Dear colleague,

A vibration that is not displaced in an excited electronic state still gives a resonance Raman line if it modulates the transition dipole. The eight problems below build up the excitation profile and the depolarization ratio of such a line, and end with what you would record for the b3g modes of a model of anthracene in its first band.

I take two nondegenerate electronic states in the Born–Oppenheimer approximation, with real wavefunctions and a 0–0 transition energy E₀₀. One harmonic mode has the same minimum and the same quantum w in both states, so one orthonormal set of vibrational states |v⟩ serves both. Its coordinate Q is dimensionless, with ⟨v+1|Q|v⟩ = ⟨v|Q|v+1⟩ = √((v+1)/2) and all other elements zero. The transition dipole is taken to be linear in Q (Herzberg–Teller coupling),

μ = M + M′Q,

with real vectors M and M′. Every vibronic level of the excited state has the same half width at half maximum Γ > 0, an energy. The molecules are identical, start in v = 0, are oriented at random and do not rotate during the scattering.

Your laser is weak and linearly polarized, with photon energy E_L and time dependence exp(−iE_L t/ħ). The Stokes fundamental 0 → 1 appears at E_S = E_L − w. Until Problem 6 I keep the resonant term of the Kramers–Heisenberg–Dirac formula and drop the antiresonant one:

α_rs = Σ_v ⟨1|μ_r|v⟩⟨v|μ_s|0⟩ / (E₀₀ + vw − E_L − iΓ).   (1)

The Cartesian index s belongs to the absorbed photon and r to the scattered one. With real unit polarization vectors n for the laser and m for the detected light, define

J = av |Σ m_r α_rs n_s|²,

where av is the average over orientations. Write J∥ for m = n and J⊥ for m perpendicular to n. The depolarization ratio is ρ = J⊥/J∥. The cross section for counting photons is proportional to E_L E_S³ J. The prefactor cancels in ρ, and by an excitation profile I mean J as a function of E_L.

Problem 1. The tensor

Carry out the sum (1), and identify the terms of order zero, one and two in M′.

Solution. The absorption step has the matrix element M_s for v = 0, M′_s⟨1|Q|0⟩ for v = 1, and zero for higher v. Two intermediate levels therefore contribute. Their emission steps have the elements ⟨1|μ_r|0⟩ = M′_r⟨1|Q|0⟩ and ⟨1|μ_r|1⟩ = M_r. Hence

α_rs = ⟨1|Q|0⟩ (M′_r M_s a + M_r M′_s b),   (2)

where ⟨1|Q|0⟩ = 1/√2 and

a = 1/(E₀₀ − E_L − iΓ),   b = 1/(E₀₀ + w − E_L − iΓ).   (3)

Path a is resonant at the 0–0 energy: the photon is absorbed through M, and the vibrational quantum is created in emission through M′. Path b is resonant at the 0–1 energy: the quantum is created in absorption through M′, and the photon is emitted through M.

The term without M′, Albrecht's A term, vanishes because ⟨1|v⟩⟨v|0⟩ = 0 for every v. The term quadratic in M′ vanishes because ⟨v|Q|0⟩ requires v = 1, while ⟨1|Q|1⟩ = 0. The whole fundamental is thus the part linear in M′, the B term.

Problem 2. The average over orientations

Express J∥ and J⊥ through rotational invariants of an arbitrary complex tensor α. How large can ρ be if α is symmetric?

Solution. Averaging over molecular orientations is the same as rotating the pair m, n rigidly about a fixed molecule. We need

J = Σ α_rs α*_tu av(m_r n_s m_t n_u).

The average is an isotropic tensor of rank four, hence a combination of the three products of two Kronecker deltas. Its symmetry under exchange of r and t makes two of the coefficients equal:

av(m_r n_s m_t n_u) = c₁ δ_rt δ_su + c₂ (δ_rs δ_tu + δ_ru δ_st).

Contracting r with t and s with u gives 9c₁ + 6c₂ = 1. Contracting r with s and t with u gives 3c₁ + 12c₂ = (m·n)². For parallel polarizations c₁ = c₂ = 1/15. For perpendicular ones c₁ = 4/30 and c₂ = −1/30.

Now introduce the squared trace and the squared norms of the symmetric and antisymmetric parts:

T = |Σ α_rr|²,   U = Σ |α_rs + α_sr|²/4,   X = Σ |α_rs − α_sr|²/4.

Then Σ|α_rs|² = U + X and Σ α_rs α*_sr = U − X, so that J = c₁(U + X) + c₂(T + U − X). The two cases are

J∥ = (T + 2U)/15,   J⊥ = (3U + 5X − T)/30.   (4)

A symmetric tensor has X = 0 and ρ = (3U − T)/(4U + 2T), which cannot exceed 3/4. A reading above 3/4 therefore tells you that the tensor has an antisymmetric part.

Problem 3. The depolarization ratio in terms of the two paths

Apply (4) to the tensor (2), for an angle θ between M and M′. Then specialize to parallel and to perpendicular vectors.

Solution. Let e and e′ be unit vectors along M and M′, and put K = |M||M′|/√2. The tensor splits as

α_rs = (K/2)(a + b)(e′_r e_s + e_r e′_s) + (K/2)(a − b)(e′_r e_s − e_r e′_s).

The sum of the paths makes the symmetric part and their difference the antisymmetric part. Since Σ(e′_r e_s ± e_r e′_s)² = 2(1 ± cos²θ), the invariants are

T = K²|a + b|² cos²θ,
U = K²|a + b|² (1 + cos²θ)/2,
X = K²|a − b|² sin²θ/2.

Inserting them in (4) gives

J∥ = K²|a + b|² (1 + 2cos²θ)/15,
J⊥ = K²[(3 + cos²θ)|a + b|² + 5 sin²θ |a − b|²]/60.   (5)

Both a and b have positive imaginary parts, so a + b is nonzero and we may divide by J∥. For M′ parallel to M the result is ρ = 1/3 at every laser energy. For M′ perpendicular to M the trace vanishes, and

ρ = 3/4 + 5|a − b|²/(4|a + b|²).   (6)

The strength K has cancelled, so you can predict ρ without knowing the size of either dipole. The steps from (2) to (6) made no use of the particular form (3) of a and b, beyond a + b ≠ 0. From here on M′ is perpendicular to M.

Problem 4. Tuning through the band

Find ρ as a function of the laser energy. Evaluate it on the two resonances, midway between them and far from both.

Solution. Measure the laser energy from the midpoint of the two resonances:

Δ = E_L − E₀₀ − w/2.

The 0–0 resonance lies at Δ = −w/2 and the 0–1 resonance at Δ = +w/2. From (3), 1/a = −Δ − w/2 − iΓ and 1/b = −Δ + w/2 − iΓ. Taking the difference and the sum of these reciprocals gives

a − b = w ab,   a + b = −2(Δ + iΓ) ab.   (7)

The product ab drops out of (6), which leaves

ρ = 3/4 + 5w²/[16(Δ² + Γ²)].   (8)

The excess over 3/4 is a single Lorentzian of half width Γ, centred between the resonances.

On either resonance Δ² = w²/4, and

ρ = 2 − 5Γ²/(w² + 4Γ²).   (9)

This tends to 2 for resolved peaks, Γ ≪ w. In that limit one path dominates, and the amplitude is a product of an absorption along one axis and an emission along a perpendicular axis. Indeed, setting either a or b to zero in (6) gives 2.

Midway, at Δ = 0, (8) has its maximum:

ρ_max = 3/4 + 5w²/(16Γ²),   or   Γ = w √(5/(16ρ_max − 12)).   (10)

Here the laser lies above one level and below the other by equal amounts, so a = −b*. The real parts cancel in a + b and add in a − b. What remains of the symmetric tensor comes from the damping, and ρ_max grows without bound as Γ/w → 0.

Far from both resonances, |Δ| ≫ w, the excess is smaller than 5w²/(16Δ²). The ratio a/b tends to 1, the tensor becomes symmetric and traceless, and ρ tends to 3/4.

Problem 5. The excitation profiles

Find J∥, J⊥ and the sum J_tot = J∥ + 2J⊥ over three orthogonal directions of m. When does J_tot have two maxima, and what is ρ on them?

Solution. Define

D = 1/|ab|² = [(Δ + w/2)² + Γ²][(Δ − w/2)² + Γ²].

Equations (5) and (7), with θ a right angle, give

J∥ = 4K²(Δ² + Γ²)/(15D),
J⊥ = K²[12(Δ² + Γ²) + 5w²]/(60D).   (11)

Both profiles are even in Δ, so the 0–0 and 0–1 resonances are equally strong in either polarization. For the sum, (5) gives K²(|a + b|² + |a − b|²)/6, that is,

J_tot = (K²/3)(|a|² + |b|²).   (12)

This is a sum of two Lorentzians with no interference term, because a and b occupy different elements of the tensor. The interference shows in how the light is shared between your two analyser settings.

To locate the maxima put p₀ = Γ² + w²/4 and p = Δ² + p₀. Then D = p² − w²(p − p₀) and |a|² + |b|² = 2p/D, so

J_tot = (2K²/3)/(p + w²p₀/p − w²).

The denominator is least at p = w√p₀. This value exceeds p₀, the smallest that p can take, if Γ < (√3/2)w. Under that condition there are two maxima, at Δ² = w√p₀ − p₀; otherwise there is a single one at Δ = 0. Inserting the two positions in (8) gives

ρ_peak = 3/4 + 5/[4(2√(1 + 4Γ²/w²) − 1)].   (13)

Like (9), this approaches 2 from below as Γ/w → 0. Whenever there are two maxima, the largest ρ falls at the minimum of J_tot between them.

Problem 6. Two premises relaxed

Show that (6) still holds, with new a and b, (i) when the antiresonant term is restored, and (ii) when a second, displaced mode is present. Does the limit 3/4 survive?

Solution. (i) In the antiresonant term the scattered photon is emitted first. Taken without damping, it adds to (1)

Σ_v ⟨1|μ_s|v⟩⟨v|μ_r|0⟩ / (E₀₀ + vw + E_S).

The indices r and s have changed places. The level v = 1 now supplies M′_r M_s and the level v = 0 supplies M_r M′_s. The tensor keeps the form (2), with

a → a + 1/(E₀₀ + E_L),   b → b + 1/(E₀₀ + E_S).   (14)

Below the band, w < E_L < E₀₀, and for Γ → 0, these become a = 2E₀₀/(E₀₀² − E_L²) and b = 2E₀₀/(E₀₀² − E_S²). Therefore

(a − b)/(a + b) = (E_L² − E_S²)/(2E₀₀² − E_L² − E_S²)
= w/[2|Δ| + 2(E₀₀ − E_L)(E₀₀ − E_S)/(E_L + E_S)].   (15)

The second term in the bracket is positive. The ratio is thus smaller than the value w/(2|Δ|) that (7) gives for Γ → 0, and ρ lies closer still to 3/4.

(ii) Return to the resonant term. Let the second mode be harmonic, with quantum W in both states and a displacement described by the Huang–Rhys factor S. It starts and ends in its lowest level, and μ does not depend on its coordinate. Each intermediate level of Problem 1 becomes a ladder with spacing W. Rung k enters with its overlap once in absorption and once in emission, hence with the Franck–Condon factor F_k = exp(−S) Sᵏ/k!. The form (2) is again preserved, with

a = Φ(E_L),   b = Φ(E_L − w),
Φ(E) = Σ_k F_k/(E₀₀ + kW − E − iΓ).   (16)

Far below the band Φ(E) approaches 1/(E₀₀ − E), since the F_k sum to 1. Then a/b → 1 and ρ → 3/4. On a rung of one ladder that coincides with no rung of the other, one amplitude diverges as Γ → 0 while the other stays finite, so ρ → 2. The maximum at the midpoint, however, rested on a = −b*, which (16) does not guarantee.

Problem 7. Symmetry in a model of anthracene

As a model of anthracene, assume a planar frame of symmetry D2h, with x normal to the plane, y along the long axis and z along the short axis. Assume a totally symmetric ground state and a first band that leads to a B1u state. Show that a harmonic b3g mode is undisplaced and has M′ perpendicular to M.

Solution. Under the rotations C₂(z), C₂(y), C₂(x) and the inversion, in this order, the signs are

z, species B1u:   +  −  −  −
y, species B2u:   −  +  −  −
x, species B3u:   −  −  +  −
Q, species b3g:   −  −  +  +

The rotation C₂(z) turns Q into −Q and leaves the energy of a nondegenerate electronic state unchanged. Both potentials are therefore even in Q, and being harmonic they have their minima at Q = 0. Equal quanta in the two states, and the absence of mixing between different modes on excitation, remain assumptions.

The component M_r vanishes unless the coordinate r has the species of the excited state, so M lies along z. The component M′_r vanishes unless r has the species of the product of the excited state and Q. Multiplying the first and fourth rows gives the second, so M′, which I assume to be nonzero, lies along y. With the axes directed along these vectors, the nonzero elements of (2) are

α_yz = Ka,   α_zy = Kb.

Had we assumed a B2u state, y and z would change places and (6) would be the same. The prediction thus holds for either in-plane polarization of the band.

Several b3g modes can be treated one at a time. A term linear in the coordinate of another undisplaced mode changes that mode's quantum number, and a term bilinear in the coordinates changes the total number of quanta by an even amount. Neither contributes to the fundamental under study.

Problem 8. What you would record for the model

Quote energies as wavenumbers, and assume the round values E₀₀ = 27000 cm⁻¹ and Γ = 100 cm⁻¹, with two b3g modes of assumed quanta 400 cm⁻¹ and 1600 cm⁻¹. Find ρ with the laser 5000 cm⁻¹ below the origin, on the 0–0 resonance, at the midpoint and on the 0–1 resonance. Do so in three versions:

I. the resonant term with the b3g mode alone, equation (8);
II. the same with the antiresonant term, equations (6) and (14);
III. the resonant term with one displaced, totally symmetric mode of assumed W = 1400 cm⁻¹ and S = 1, equations (6) and (16).

Can you recover Γ from the midpoint reading? All results belong to this model and its assumed parameters.

Solution. Each line gives the laser position, its vacuum wavelength, and then ρ in versions I, II and III. The sum in (16) is carried to k = 15.

Lower mode, w = 400 cm⁻¹:

below the band, 454.5 nm:   0.752   0.751   0.751
0–0 resonance, 370.4 nm:   1.75   1.75   1.65
midpoint, 367.6 nm:   5.75   5.75   4.40
0–1 resonance, 365.0 nm:   1.75   1.75   1.74

Upper mode, w = 1600 cm⁻¹:

below the band, 454.5 nm:   0.774   0.768   0.768
0–0 resonance, 370.4 nm:   1.98   1.98   1.93
midpoint, 359.7 nm:   80.75   79.64   1.01
0–1 resonance, 349.7 nm:   1.98   1.98   1.46

In version I both modes satisfy Γ < (√3/2)w, so each profile J_tot has two maxima. On them (13) gives ρ = 1.76 for the lower mode and 1.98 for the upper one, which is better resolved and closer to 2. The upper mode also has the higher ρ_max, but it has the deeper dip in signal. By (12), J_tot at the midpoint is 3.1 percent of its value on the 0–0 resonance, against 38 percent for the lower mode.

In version II the largest relative change among the eight entries is 1.4 percent.

In version III the two modes behave differently. At the midpoint of the lower mode, Γ Re a = −0.108 and Γ Re b = 0.178. The signs are still opposite, and ρ there exceeds its values on both resonances. At the midpoint of the upper mode, the rungs with k ≥ 1 lie above the laser energy, and their positive contributions to Re a outweigh the negative one from k = 0. Now Γ Re a = 0.0257 and Γ Re b = 0.0686. The real parts add in a + b, and ρ at the midpoint falls below its values on both resonances.

The plot below shows ρ on a logarithmic scale as you tune the laser, for w = 400 cm⁻¹ and 1600 cm⁻¹ with Γ = 100 cm⁻¹, in version I and in version III (W = 1400 cm⁻¹, S = 1). In version I each curve rises from near 3/4 to a single maximum at the midpoint, E_L − E₀₀ = w/2. The displaced mode lowers the midpoint reading only from 5.75 to 4.40 for the lower mode, but from 80.75 to 1.01 for the upper one.

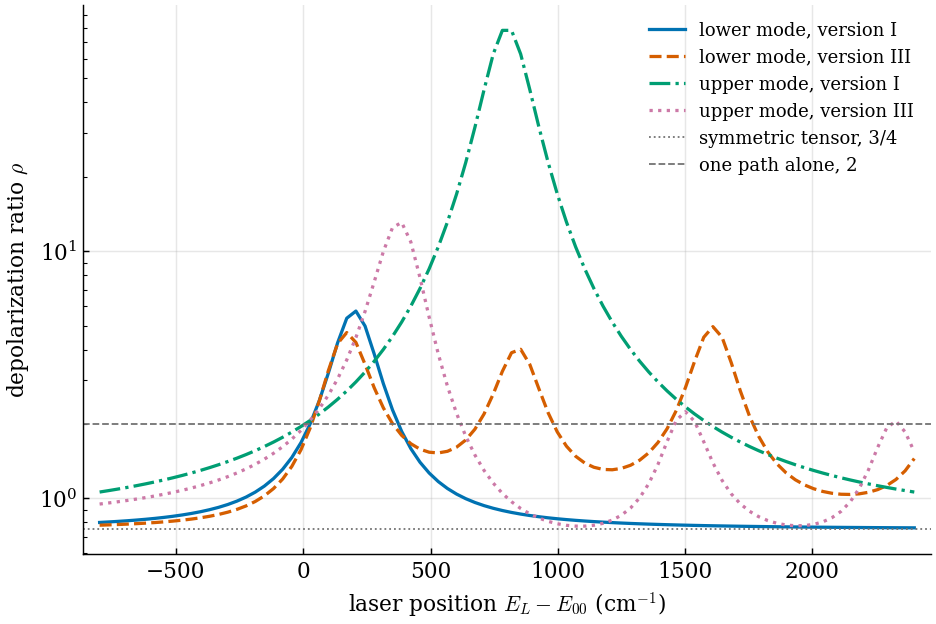

Equation (10) returns the assumed Γ from either midpoint reading of version I. Applied to the readings of version III, it would give you 117 cm⁻¹ for the lower mode and 1768 cm⁻¹ for the upper one, both above the 100 cm⁻¹ that went in. In version III, (10) therefore does not recover Γ. In version I, (8) describes your whole tuning curve: it rises from 3/4 far off resonance, passes through the value (9), which tends to 2, on the resolved 0–0 and 0–1 peaks, and is greatest midway between them.

With best wishes